Frozen natural orbital truncation and its error estimate

A configuration interaction (CI) expansion becomes shorter when virtual orbitals are removed. We derive which combinations of virtual orbitals to keep, how much of the first-order wavefunction is lost with the rest, and how to estimate the lost energy. At each "Predict", work out an answer before reading on.

1. Premises and conventions

P1. The nuclei are fixed. The Hamiltonian H has one- and two-electron terms and acts in a finite basis of real orthonormal spin orbitals. Energies are in hartree.

P2. The reference Φ is a Hartree–Fock determinant. The indices i, j label occupied spin orbitals and a, b, c label the v virtual ones. The Fock matrix f is diagonal in these canonical orbitals, with orbital energies ε.

P3. Every virtual orbital energy lies above every occupied one. The double-excitation gaps

Δ_ij^ab = ε_a + ε_b − ε_i − ε_j

therefore lie between two positive numbers, the smallest gap Δ_min and the largest gap Δ_max.

P4. A truncation keeps an m-dimensional subspace of the virtual space. The occupied orbitals stay as they are, which is the meaning of "frozen" here. All electrons are correlated.

Sums run over all values of each index unless a restriction is written.

2. The first-order doubles

Let H₀ be the sum of the Fock operators of the electrons, with H₀Φ = E₀Φ. Put V = H − H₀ and H(λ) = H₀ + λV, so that λ = 1 gives the physical Hamiltonian. With creation and annihilation operators â† and â, a double excitation is

Φ_ij^ab = â†_a â†_b â_j â_i Φ.

Predict: which excited determinants appear in the first-order wavefunction?

Single excitations do not couple to Φ, by Brillouin's theorem. Triple and higher excitations do not couple either, because V acts on at most two electrons. The doubles remain, and the Slater–Condon rules give their coupling as

⟨Φ_ij^ab|V|Φ⟩ = ⟨ab||ij⟩ = ⟨ab|ij⟩ − ⟨ab|ji⟩.

In ⟨ab|ij⟩, electron 1 occupies a and i, and electron 2 occupies b and j.

Let g be the doubles part of VΦ, and let A be H₀ − E₀ within the space of doubles. The eigenvalues of A are the gaps, so A is positive definite by P3. The first-order equation of Rayleigh–Schrödinger theory is AΨ₁ = −g, with the solution

Ψ₁ = (1/4) Σ_ijab t_ij^ab Φ_ij^ab,  t_ij^ab = −⟨ab||ij⟩/Δ_ij^ab.  (1)

The amplitudes are antisymmetric in i, j and in a, b. Each determinant thus occurs four times in the sum, and the factor 1/4 counts it once. The second-order Møller–Plesset (MP2) energy and the squared norm of the doubles are

E₂ = ⟨g|Ψ₁⟩ = −(1/4) Σ_ijab ⟨ab||ij⟩²/Δ_ij^ab,

N = ⟨Ψ₁|Ψ₁⟩ = (1/4) Σ_ijab (t_ij^ab)².  (2)

From here on, "norm" means this squared norm.

3. The virtual density matrix

Define D_ab = ⟨Ψ₁|â†_a â_b|Ψ₁⟩. Because â_b Φ = 0 for a virtual orbital b, all terms containing Φ drop out of the virtual block of the one-particle density matrix. That block is therefore λ²D plus terms of higher order.

To evaluate D, remove an electron from orbital b in (1). The operator â_b can act on either virtual index, and antisymmetry makes the two contributions equal:

â_b Ψ₁ = (1/2) Σ_ijc t_ij^bc â†_c â_j â_i Φ = Σ_(i<j) Σ_c t_ij^bc â†_c â_j â_i Φ.

The determinants in the last sum are orthonormal. The overlap of â_a Ψ₁ with â_b Ψ₁ is then the sum of the products of their coefficients. Restoring the unrestricted sum over i and j gives

D_ab = (1/2) Σ_ijc t_ij^ac t_ij^bc.  (3)

As a matrix of overlaps, D is symmetric and positive semidefinite. Its orthonormal eigenvectors are the frozen natural orbitals. Its eigenvalues are their occupations, ordered as n₁ ≥ n₂ ≥ … ≥ n_v ≥ 0.

Predict: is the trace of D equal to N?

Setting b = a in (3), summing, and comparing with (2) gives

Tr D = (1/2) Σ_ijac (t_ij^ac)² = 2N.  (4)

Each double excitation places two electrons in the virtual space, so it is counted twice.

4. Which m orbitals hold the most occupation?

Let P be the orthogonal projector onto any m-dimensional virtual subspace, and let Q = 1 − P project onto the discarded virtual orbitals. The retained occupation is Tr(PD), and the discarded occupation is δ = Tr(QD).

Predict: can some mixture of natural orbitals retain more than the m most occupied ones?

Write p_k for the diagonal element of P in natural orbital k. It is the squared length of the projection of a unit vector, so 0 ≤ p_k ≤ 1. Also Σ_k p_k = Tr P = m. Evaluating the trace in the natural orbitals gives Tr(PD) = Σ_k n_k p_k. Now compare this with the sum of the m largest occupations:

Σ_(k≤m) n_k − Tr(PD) = Σ_(k≤m) (n_k − n_m)(1 − p_k) + Σ_(k>m) (n_m − n_k) p_k.

To check the identity, collect the terms in which n_m was inserted. They add up to n_m(Σ_k p_k − m), which is zero. Every factor on the right is nonnegative, so

Tr(PD) ≤ n₁ + … + n_m.  (5)

Equality holds when P projects onto the first m natural orbitals. This is Ky Fan's maximum principle, and it answers the question with no. The frozen natural orbital truncation makes this choice, and its discarded occupation is the smallest possible:

δ = Σ_(k>m) n_k.  (6)

5. How much norm is lost?

An orthogonal rotation among the virtual orbitals changes the amplitudes but leaves the vector Ψ₁ unchanged. Expand Ψ₁ in orbitals that are each either kept or discarded. Sort its determinants by whether they have zero, one or two electrons in discarded orbitals, and call the norms of the three parts W₀, W₁ and W₂. The parts are mutually orthogonal, so N = W₀ + W₁ + W₂.

Let Π project onto the doubles built from kept orbitals. The lost norm is

L = N − ⟨Ψ₁|Π|Ψ₁⟩ = W₁ + W₂.

Predict: is L equal to δ, to δ/2, or to something between?

The quantity δ is the expectation value in Ψ₁ of the operator that counts electrons in discarded orbitals. That operator has the values 0, 1 and 2 on the three parts, so

δ = W₁ + 2W₂.

Hence δ − L = W₂ ≥ 0 and 2L − δ = W₁ ≥ 0. Together these give

δ/2 ≤ L ≤ δ.  (7)

The lower limit is reached when W₁ = 0. The upper limit is reached when W₂ = 0, as happens if a single spin orbital is discarded, since two electrons cannot occupy it.

The proof of (7) holds for any kept subspace. Suppose another subspace of dimension m has discarded occupation δ* and lost norm L*. Then (5) and (7) give

L* ≥ δ*/2 ≥ δ/2 ≥ L/2.

The natural orbital choice thus loses at most twice the least norm that any choice of m orbitals can lose.

6. How much second-order energy is lost?

Predict: may the energy formula (2) be used in the kept natural orbitals, with the diagonal elements of f as orbital energies?

Formula (2) requires A to be diagonal. The natural orbitals diagonalise D, and they need not diagonalise f. The first-order equation in the kept space is

ΠAΠ χ = −Πg,  (8)

where χ is a combination of kept doubles. Since H₀ is a one-electron operator, ΠAΠ is fixed by the occupied block of f and the kept block PfP. We therefore diagonalise PfP within the kept space. Its eigenvectors are called semicanonical orbitals, and this rotation changes neither P nor δ nor L. In these orbitals ΠAΠ is diagonal, so (2) applies with their integrals and energies. Call the result E₂(m).

To compare E₂(m) with E₂, introduce the Hylleraas functional

J[χ] = ⟨χ|A|χ⟩ + 2⟨χ|g⟩.

Substitute g = −AΨ₁ and use E₂ = −⟨Ψ₁|A|Ψ₁⟩. Completing the square gives

J[χ] = E₂ + ⟨χ − Ψ₁|A|χ − Ψ₁⟩.

Because A is positive definite, the minimum over all doubles is E₂. Within the kept doubles, setting the variation of J to zero gives (8). At that solution ⟨χ|A|χ⟩ = −⟨χ|g⟩, so the minimum is ⟨χ|g⟩ = E₂(m). The second-order energy loss is therefore

G = E₂(m) − E₂ = min ⟨χ − Ψ₁|A|χ − Ψ₁⟩ ≥ 0,  (9)

with the minimum taken over kept χ.

Predict: how do the extreme gaps turn (9) into bounds on G?

For any kept χ, the discarded part of χ − Ψ₁ is −(1 − Π)Ψ₁. The norm of χ − Ψ₁ is thus at least L. No eigenvalue of A is below Δ_min, so G ≥ Δ_min L.

For an upper bound, insert the trial vector χ = ΠΨ₁. Now χ − Ψ₁ has norm L, and no eigenvalue of A exceeds Δ_max, so G ≤ Δ_max L. With (7),

Δ_min δ/2 ≤ Δ_min L ≤ G ≤ Δ_max L ≤ Δ_max δ.  (10)

The discarded occupation thus bounds the second-order energy loss from both sides.

7. The estimate for the CI energy

Take a CI space containing all excitations up to some level of at least two, which includes full CI. Let E_CI be the eigenvalue of H(λ) in this space that tends to E₀ as λ → 0. Let E_CI(m) be the corresponding eigenvalue with the kept orbitals.

Predict: at which order in λ do these two energies first differ?

By P3, E₀ is a nondegenerate eigenvalue in both spaces, so both energies have power series for small λ. Both spaces contain the same Φ, which makes the zeroth and first orders equal. Brillouin's theorem holds for any combination of virtual orbitals, so in each space the second order comes from its doubles:

E_CI = E₀ + λ⟨Φ|V|Φ⟩ + λ²E₂ + O(λ³),

E_CI(m) = E₀ + λ⟨Φ|V|Φ⟩ + λ²E₂(m) + O(λ³).

Subtracting gives

E_CI − E_CI(m) = λ²[E₂ − E₂(m)] + O(λ³).

Keeping the leading term and setting λ = 1 defines the estimate

E_CI ≈ E_CI(m) + ΔE₂,  ΔE₂ = E₂ − E₂(m) = −G.  (11)

The correction ΔE₂ is the full MP2 energy minus the truncated MP2 energy, and it is negative or zero. Under P1 to P4, it removes the truncation error through second order in λ. The bounds (10) apply to G, while the error left in (11) begins at third order.

8. Two electrons in a singlet

Let both electrons occupy the spatial orbital 0 in Φ, and let a, b now label spatial virtual orbitals φ. Define

x_a = ε_a − ε_0,  K_ab = ⟨ab|00⟩,  T_ab = −K_ab/(x_a + x_b).

The matrices K and T are symmetric. By (1), T_ab is the amplitude for moving the spin-up electron to a and the spin-down electron to b. The spatial part of Ψ₁ is Σ_ab T_ab φ_a(1)φ_b(2), and (2) becomes

E₂ = −Σ_ab K_ab²/(x_a + x_b),  N = Σ_ab T_ab².

In (3), the two orderings of the occupied pair cancel the factor 1/2, so D = T² for each spin. We can therefore choose the natural orbitals as the eigenvectors u_k of T. Their eigenvalues τ_k are ordered by decreasing magnitude, and the occupations are τ_k² per spin. Keep μ spatial orbitals with both spins, so that m = 2μ.

Predict: where does L now fall in the interval (7)?

In the natural orbitals, the spatial part of Ψ₁ is Σ_k τ_k u_k(1)u_k(2). The two electrons of each term are kept or discarded together. Hence W₁ = 0 and

L = Σ_(k>μ) τ_k² = δ/2.  (12)

The inequality at the end of section 5 now reads L* ≥ δ/2 = L. For this system, no other subspace of the same size loses less norm.

The energy loss also simplifies. With X the diagonal matrix of the x_a, the amplitudes satisfy XT + TX = −K. Multiply by P on both sides and use the fact that P commutes with T:

(PXP)(PTP) + (PTP)(PXP) = −PKP.

This is (8), and it shows that the projected amplitudes PTP solve the truncated problem. The minimum in (9) is thus reached at χ = ΠΨ₁. The one-electron operator A has no matrix element between u_k(1)u_k(2) and u_l(1)u_l(2) for k ≠ l, so

G = 2 Σ_(k>μ) τ_k² ⟨u_k|X|u_k⟩.  (13)

Each discarded pair costs its norm times its mean excitation gap.

9. Numerical illustration: a model of H₂ in cc-pVQZ

The cc-pVQZ basis has the shells 4s3p2d1f on each hydrogen atom, or 30 spherical functions. H₂ then has 60 spatial orbitals, one occupied and 59 virtual. We take a two-electron model with this orbital count. All its orbital energies and couplings are assumed, so the results are the model's and not those of the molecule.

Group the functions by angular type into channels: two s channels of four functions, six p channels of three, ten d channels of two and fourteen f channels of one. Assign the occupied orbital to an s channel, which leaves three virtual orbitals there. Assume that K vanishes between channels, and that within a channel

x_a = x r^a,  K_ab = κ ρ^|a−b|,  a, b = 0, 1, …, size − 1.

The assumed ratios are r = 2 and ρ = 0.8. The assumed values of x and κ, in hartree, are:

size | number of channels | x | κ
4 | 1 | 0.6 | 0.06
3 | 7 | 1.0 | 0.03
2 | 10 | 2.0 | 0.02
1 | 14 | 4.0 | 0.01

With all 59 virtual orbitals, E₂ = -0.025034 hartree and N = 0.00953. The gaps run from Δ_min = 1.2 to Δ_max = 9.6 hartree.

Diagonalising D channel by channel gives the largest occupations per spin: 0.00545 for one orbital, 4.71 × 10⁻⁴ for seven, 1.91 × 10⁻⁴ for one and 4.48 × 10⁻⁵ for ten. Cuts at μ = 1, 8 and 19 therefore split no degenerate set. In the next table, δ comes from (6), L from the projected amplitudes, and G from the semicanonical MP2 energy.

μ | δ | L | G (hartree) | G/L (hartree)
1 | 0.00817 | 0.00408 | 0.014019 | 3.43
8 | 0.00157 | 7.85 × 10⁻⁴ | 0.003919 | 4.99
19 | 2.91 × 10⁻⁴ | 1.46 × 10⁻⁴ | 0.000810 | 5.56

In each row L = δ/2, as (12) requires. The value of G agrees with (13), and G/L lies between the extreme gaps, as (10) requires.

For comparison, keep the eight canonical orbitals of lowest energy. The discarded occupation is then 0.00800 and the second-order loss is 0.018884 hartree. Both exceed the values for eight natural orbitals.

To test (11), the model needs the rest of its Hamiltonian. Assume that single excitations couple neither to Φ nor to the doubles. Assume also that V − ⟨Φ|V|Φ⟩ acts within the doubles as the constant −w, with w = 0.3 hartree. Give Φ the coefficient 1 and the doubles the coefficients C_ab, and let E be the CI energy measured from ⟨Φ|H(λ)|Φ⟩. The CI equations are

(x_a + x_b − λw − E) C_ab = −λK_ab,  E = λ Σ_ab K_ab C_ab.

Eliminating C_ab gives

E = −λ² Σ_ab K_ab²/(x_a + x_b − λw − E).  (14)

At λ = 1 we have w < Δ_min, so every denominator is positive for E ≤ 0. On that range the right side is negative and decreases as E rises, so there is one negative root. With all virtual orbitals it is E = -0.028053 hartree. The same equation in the semicanonical orbitals gives the truncated energy E(m).

Predict: will the corrected energy E(m) + ΔE₂ lie above or below E?

Expanding (14) in λ gives E = λ²E₂ − λ³wN + O(λ⁴). The truncated amplitudes are PTP, so in the kept space N is replaced by N − L. The remaining error is then

R = E(m) + λ²ΔE₂ − E = λ³wL + O(λ⁴),

and its leading term is positive. Solving (14) at λ = 1 gives these values, in hartree:

μ | E(m) | uncorrected error E(m) − E | remaining error R | third-order term wL
1 | -0.012838 | 0.015215 | 0.001195 | 0.001225
8 | -0.023859 | 0.004194 | 0.000275 | 0.000236
19 | -0.027190 | 0.000863 | 0.000053 | 0.000044

At all three cuts the corrected energy lies above the model's untruncated CI energy, and the MP2 correction leaves less than a tenth of the truncation error.

The error of the truncated CI energy, before and after the correction, is plotted against λ on logarithmic axes, from (14) with μ = 8 and w = 0.3 hartree. The uncorrected error follows λ²G, while the remaining error R follows the steeper line λ³wL, so the correction gains one order in λ. At the physical value λ = 1, the two errors exceed these leading terms by 7 and 17 percent, respectively.

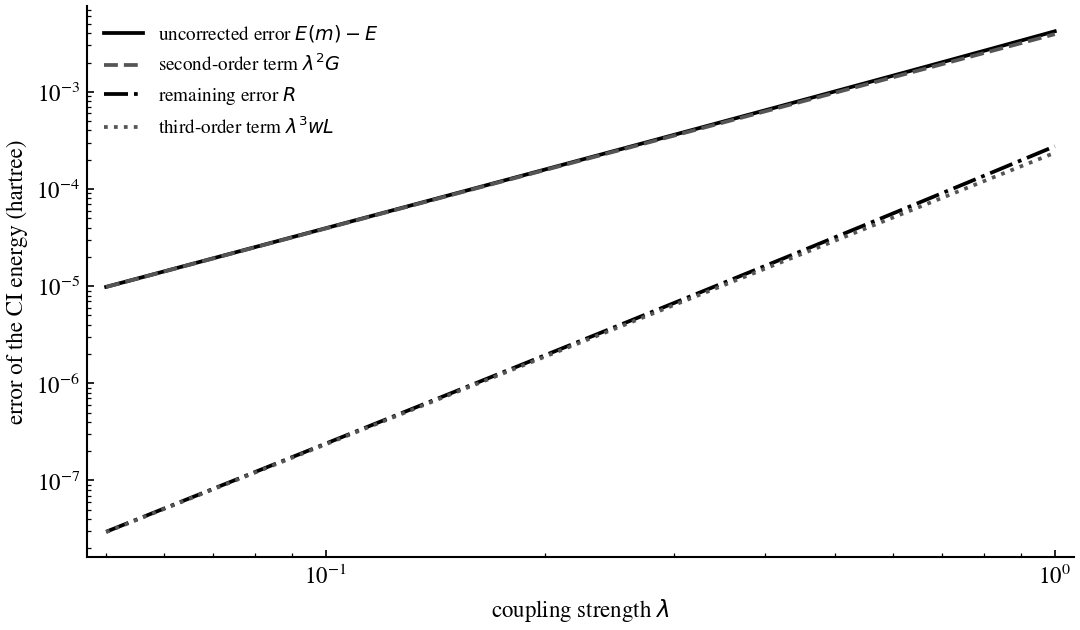

